# Temperature window of a cryogenic physisorption cycle

**Lecturer:** Take an etch cycle with three steps. A cold surface is dosed with a molecular precursor, the gas is purged for a time $t$, and ions then drive the reaction between the surface and the adsorbate that is left. We want one molecular layer to be left. The purge must therefore keep the first layer and clear the second, and we ask at which temperatures $T$ it does both.

**Student:** What exactly are you assuming about the adsorbate?

**Lecturer:** Four premises.

1. When the purge starts, the surface carries two full layers with equal numbers of molecules per area. The coverages $\theta_1$ and $\theta_2$ are fractions of a full layer, so $\theta_1(0)=\theta_2(0)=1$.
2. During the purge $T$ is constant, no molecule returns from the gas, and no molecule reacts or changes its layer.
3. A molecule in layer $i$ leaves with a constant probability per unit time $1/\tau_i$, independently of all others, where
$$\tau_i=t_0\,e^{E_i/(k_BT)} .$$
Here $E_i>0$ is the desorption energy per molecule, $k_B$ is the Boltzmann constant, and $t_0>0$ is the attempt time, taken equal for both layers.
4. Success is defined by a tolerance $d$ with $0<d<1/2$: at the end of the purge
$$\theta_1(t)\ge 1-d,\qquad \theta_2(t)\le d .$$

**Student:** Premise 3 lets a first-layer molecule leave while another one sits on top of it. Shouldn't the upper molecule hold it down?

**Lecturer:** Premise 3 gives the first layer no protection at all. We derive the window on that basis, and afterwards we replace this premise by one in which covered molecules are blocked. You will see that every temperature in our window still works.

## From single molecules to coverages

**Student:** Then start with the loss. Why should it be exponential in time rather than linear?

**Lecturer:** Because the number of molecules that can leave shrinks as they leave. Let $s$ be the time since the start of the purge. In a short interval $ds$ each remaining molecule of layer $i$ leaves with probability $ds/\tau_i$. For a large number of molecules the coverage equals its expected value, so

$$\frac{d\theta_i}{ds}=-\frac{\theta_i}{\tau_i}.$$

Multiply by $e^{s/\tau_i}$ and collect the terms:

$$\frac{d}{ds}\left(\theta_i\,e^{s/\tau_i}\right)=0 .$$

The bracket keeps its initial value, which is 1. At the end of the purge

$$\theta_i(t)=e^{-t/\tau_i}.$$

## Keeping the first layer

**Student:** So keeping the first layer means $e^{-t/\tau_1}\ge 1-d$. How does that become a temperature?

**Lecturer:** Take logarithms, which preserves the inequality, and then change the sign of both sides, which reverses it:

$$\frac{t}{\tau_1}\le\lambda,\qquad \lambda=-\ln(1-d)>0 .$$

Insert $\tau_1$ and divide by $t/t_0$:

$$e^{-E_1/(k_BT)}\le\frac{t_0\lambda}{t}.$$

A second logarithm and a second change of sign give

$$\frac{E_1}{k_BT}\ge L_1,\qquad L_1=\ln\frac{t}{t_0\lambda}.$$

If $L_1>0$, we may multiply by $T$ and divide by $L_1$ without reversing the inequality:

$$T\le T_1=\frac{E_1}{k_BL_1}.$$

This is the upper edge: a hotter surface loses more than the fraction $d$ of its first layer.

**Student:** And if $L_1$ isn't positive?

**Lecturer:** Then $E_1/(k_BT)\ge L_1$ holds at every positive temperature, and keeping the first layer sets no upper edge. We shall find that the second task excludes this case.

**Student:** I would have written $d$ in place of $\lambda$. The lost fraction is about $t/\tau_1$, after all.

**Lecturer:** You can compare the two by writing $\lambda$ as an integral:

$$\lambda=\int_0^d\frac{du}{1-u}>\int_0^d du=d .$$

The integrand exceeds 1 for $0<u<d$, hence the inequality. It follows that $\ln[t/(t_0d)]>L_1$. When $L_1>0$, your version gives

$$T\le\frac{E_1}{k_B\ln[t/(t_0d)]}<T_1 .$$

Your condition is sufficient for keeping the layer. It isn't necessary, because the temperatures between your edge and $T_1$ also meet the tolerance. To decide whether a window exists, we need the condition that is both, so we keep $\lambda$.

## Clearing the second layer

**Student:** For the second layer I can repeat the steps with the inequality turned round. I start from $e^{-t/\tau_2}\le d$ and get

$$\frac{t}{\tau_2}\ge\Lambda,\qquad \Lambda=\ln\frac1d .$$

**Lecturer:** Go on. Insert $\tau_2$.

**Student:** That gives

$$e^{-E_2/(k_BT)}\ge\frac{t_0\Lambda}{t},$$

and after the logarithm and the change of sign

$$\frac{E_2}{k_BT}\le L_2,\qquad L_2=\ln\frac{t}{t_0\Lambda}.$$

So $T\ge E_2/(k_BL_2)$.

**Lecturer:** Under which condition may you divide by $L_2$?

**Student:** It has to be positive. If $L_2\le 0$, the left side is positive and the right side isn't, so no temperature satisfies the inequality.

**Lecturer:** Right. Clearing is possible if and only if $t>t_0\Lambda$, and then

$$T\ge T_2=\frac{E_2}{k_BL_2}.$$

This is the lower edge: a colder surface retains more than the fraction $d$ of its second layer.

**Student:** You still owe me the sign of $L_1$.

**Lecturer:** Since $d<1/2$, we have $d<1-d$, hence $1/d>1/(1-d)$ and $\Lambda>\lambda$. Subtract the two logarithms:

$$L_1-L_2=\ln\frac{\Lambda}{\lambda}>0 .$$

Whenever clearing is possible, $L_2>0$, and therefore $L_1>0$ as well. Both edges are then positive, finite temperatures.

## When the window exists

**Student:** Now I need a temperature that satisfies both conditions, so $T_2\le T\le T_1$.

**Lecturer:** Such a temperature exists if and only if $T_2\le T_1$. Write this out, and multiply by the positive quantity $k_BL_1/E_2$:

$$\frac{E_2}{k_BL_2}\le\frac{E_1}{k_BL_1}
\quad\Longleftrightarrow\quad
\frac{E_1}{E_2}\ge\frac{L_1}{L_2}.$$

With equality the window is a single temperature. It has a nonzero width if and only if

$$\boxed{\;t>t_0\ln\frac1d\quad\text{and}\quad
\frac{E_1}{E_2}>\frac{\ln\{t/[-t_0\ln(1-d)]\}}{\ln\{t/[t_0\ln(1/d)]\}}\;}$$

and it then extends over

$$\boxed{\;\frac{E_2}{k_B\ln\{t/[t_0\ln(1/d)]\}}\le T\le\frac{E_1}{k_B\ln\{t/[-t_0\ln(1-d)]\}}\;}$$

**Student:** Isn't it enough that the first layer is bound more strongly than the second?

**Lecturer:** No. Use the difference of the logarithms to write

$$\frac{L_1}{L_2}=1+\frac{\ln(\Lambda/\lambda)}{L_2}.$$

The second term is positive, so $E_1>E_2$ is necessary, but the ratio must exceed 1 by at least this term. The term has a plain origin. The first layer may use up at most $\lambda$ of its mean residence times $\tau_1$, while the second must use up at least $\Lambda$ of its own. The residence times must differ by at least the factor $\Lambda/\lambda$.

**Student:** What does the window give me for the ion step?

**Lecturer:** A bound on the adsorbate that the ions find. Within the window $1-d\le\theta_1\le1$ and $0\le\theta_2\le d$. Adding these gives

$$1-d\le\theta_1+\theta_2\le1+d .$$

The supply of precursor to the ion step equals one layer to within the fraction $d$ of a layer.

## What a longer purge does

**Student:** Your ratio $L_1/L_2$ falls when $t$ grows, so a longer purge relaxes the condition on the energies. But a longer purge also removes more of the first layer. How can both be true?

**Lecturer:** They refer to different things being held fixed. First fix the temperature. The conditions $t/\tau_1\le\lambda$ and $t/\tau_2\ge\Lambda$ then read

$$\tau_2\Lambda\le t\le\tau_1\lambda .$$

At fixed $T$ there is a longest purge, and beyond it the first layer has lost too much.

**Student:** And if the temperature may be chosen afresh for each purge time?

**Lecturer:** Then both edges move down as $t$ grows, because $L_1$ and $L_2$ grow. Their ratio is

$$\frac{T_1}{T_2}=\frac{E_1}{E_2}\,\frac{L_2}{L_1},$$

and it rises towards $E_1/E_2$, since $L_1/L_2$ falls towards 1. If $E_1>E_2$, the ratio $T_1/T_2$ therefore exceeds 1 for every sufficiently long purge, and the window is then open.

**Student:** Then there should be a shortest purge for given energies.

**Lecturer:** There is, if $E_1>E_2$. Insert the expression for $L_1/L_2$ into the condition on the energies and subtract 1:

$$\frac{E_1-E_2}{E_2}>\frac{\ln(\Lambda/\lambda)}{L_2}
\quad\Longleftrightarrow\quad
L_2>\frac{E_2}{E_1-E_2}\ln\frac{\Lambda}{\lambda}.$$

Exponentiate and multiply by $t_0\Lambda$:

$$t>t_{\min}=t_0\Lambda\left(\frac{\Lambda}{\lambda}\right)^{E_2/(E_1-E_2)} .$$

Because $\Lambda>\lambda$, this time exceeds $t_0\Lambda$, so the first boxed condition is then met too.

**Student:** At which temperature does the window open?

**Lecturer:** At $t=t_{\min}$ we have $L_2=E_2\ln(\Lambda/\lambda)/(E_1-E_2)$. Put this into $T_2$:

$$T_*=\frac{E_1-E_2}{k_B\ln(\Lambda/\lambda)} .$$

The edges coincide there, so $T_1$ has the same value. For longer purges both edges lie below $T_*$.

**Student:** So the window gets wider and wider in kelvin?

**Lecturer:** Its ratio $T_1/T_2$ rises throughout, but its width $T_1-T_2$ doesn't. The width is zero at $t_{\min}$ and positive afterwards. As $t\to\infty$ both logarithms diverge, both edges tend to zero, and the width tends to zero with them. It therefore has a maximum at some finite purge time.

## Blocking by the second layer

**Student:** Now back to my first objection. Let a covered molecule be unable to leave.

**Lecturer:** We change premise 3 for the first layer alone. Each second-layer molecule rests on its own first-layer molecule, and a first-layer molecule leaves at the rate $1/\tau_1$ once it is bare. The bare fraction is $\theta_1-\theta_2$, so

$$\frac{d\theta_1}{ds}=-\frac{\theta_1-\theta_2}{\tau_1}.$$

The second layer behaves as before, $\theta_2=e^{-s/\tau_2}$, and its edge $T_2$ is unchanged. Multiply the new equation by $e^{s/\tau_1}$:

$$\frac{d}{ds}\left(\theta_1e^{s/\tau_1}\right)=\frac{1}{\tau_1}\,e^{s/\tau_1-s/\tau_2}.$$

Integrate from 0 to $t$, with the initial value 1, and multiply by $e^{-t/\tau_1}$:

$$\theta_1(t)=e^{-t/\tau_1}\left(1+\frac1{\tau_1}\int_0^t e^{s/\tau_1-s/\tau_2}\,ds\right).$$

**Student:** The integral is positive, so more of the first layer survives than before.

**Lecturer:** That is the answer to your objection. If $e^{-t/\tau_1}\ge1-d$, then the blocked layer satisfies $\theta_1(t)>1-d$. Each temperature in the boxed window still meets both tolerances. With blocking, the boxed conditions are sufficient, and without it they are necessary as well. For $\tau_1\ne\tau_2$ the integral gives

$$\theta_1(t)=e^{-t/\tau_1}+\frac{\tau_2}{\tau_1-\tau_2}\left(e^{-t/\tau_1}-e^{-t/\tau_2}\right).$$

**Student:** One more objection. Why should both layers have the same attempt time?

**Lecturer:** That was a premise, and it is easily lifted. Each edge was derived from its own layer. With attempt times $t_{01}$ and $t_{02}$, replace $t_0$ by $t_{01}$ in $L_1$ and by $t_{02}$ in $L_2$. If both logarithms are positive, the condition $E_1/E_2>L_1/L_2$ keeps its form. The statements that used $L_1-L_2=\ln(\Lambda/\lambda)$, among them the formulas for $t_{\min}$ and $T_*$, do require a common $t_0$.

## Illustration: a model of C₄F₈ on SiO₂

**Student:** Then let me see it with numbers, for C₄F₈ on SiO₂ near 150 K.

**Lecturer:** We treat a model adsorbate on a model oxide surface and let it obey the original four premises. The purge lasts 10 s and the tolerance is $d$ = 0.05. The other parameters are assumed: an attempt time of 10⁻¹³ s, a first-layer desorption energy of 0.48 eV and a second-layer desorption energy of 0.38 eV. The results belong to this model and aren't measured properties of C₄F₈ on SiO₂.

**Student:** First the two tolerance terms. I get $\lambda$ = 0.05129 and $\Lambda$ = 2.996.

**Lecturer:** They give the logarithms and the edges:

| Quantity | First layer | Second layer |
|---|---|---|
| Logarithm $L_i$ | 35.21 | 31.14 |
| Task | keep | clear |
| Edge of the window | $T\le$ 158.2 K | $T\ge$ 141.6 K |

**Student:** The energy ratio is 1.263, and the ratio of the logarithms is 1.131. The condition is met.

**Lecturer:** And 150 K lies inside the window, whose width is 16.6 K. For the same second-layer energy, the first-layer energy would have to exceed 0.430 eV for any width to remain.

Temperature is varied in the plot, which shows the coverages $\theta_1$ and $\theta_2$ left after a purge of 10 s, with $t_0$ = 10⁻¹³ s, $E_1$ = 0.48 eV and $E_2$ = 0.38 eV held fixed. As the surface gets warmer, the second layer is lost first: at $T_2$ its coverage has fallen to $d$ = 0.05, while the first layer is still almost complete. The first layer follows at higher temperatures, and at $T_1$ its coverage has fallen to $1-d$ = 0.95.

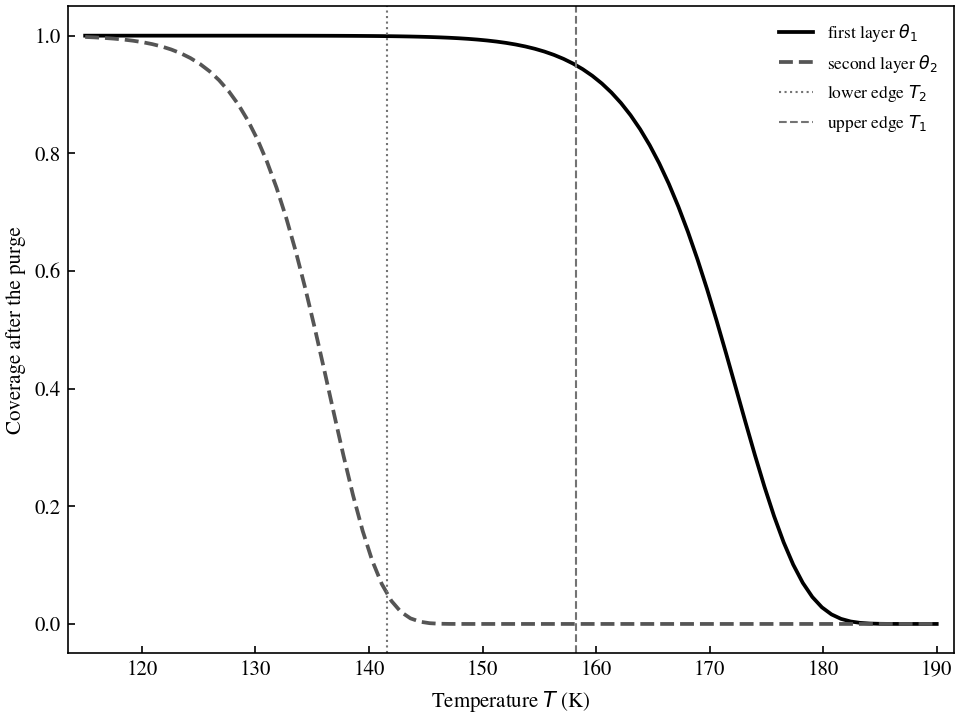

**Student:** How much would my shortcut with $d$ in place of $\lambda$ have cost?

**Lecturer:** It puts the upper edge at 158.10 K instead of 158.21 K, so it gives away 0.11 K of the window.

**Student:** And how freely can I choose the purge time if I stay at 150 K?

**Lecturer:** The residence times there are $\tau_1$ = 1340 s and $\tau_2$ = 0.585 s. The purge may last from $\tau_2\Lambda$ = 1.75 s to $\tau_1\lambda$ = 68.8 s, and the chosen 10 s lies between these limits. After it, the first-layer coverage is 0.9926 and the second-layer coverage is 3.8 × 10⁻⁸. In this model the ions find a single layer, within the required tolerance.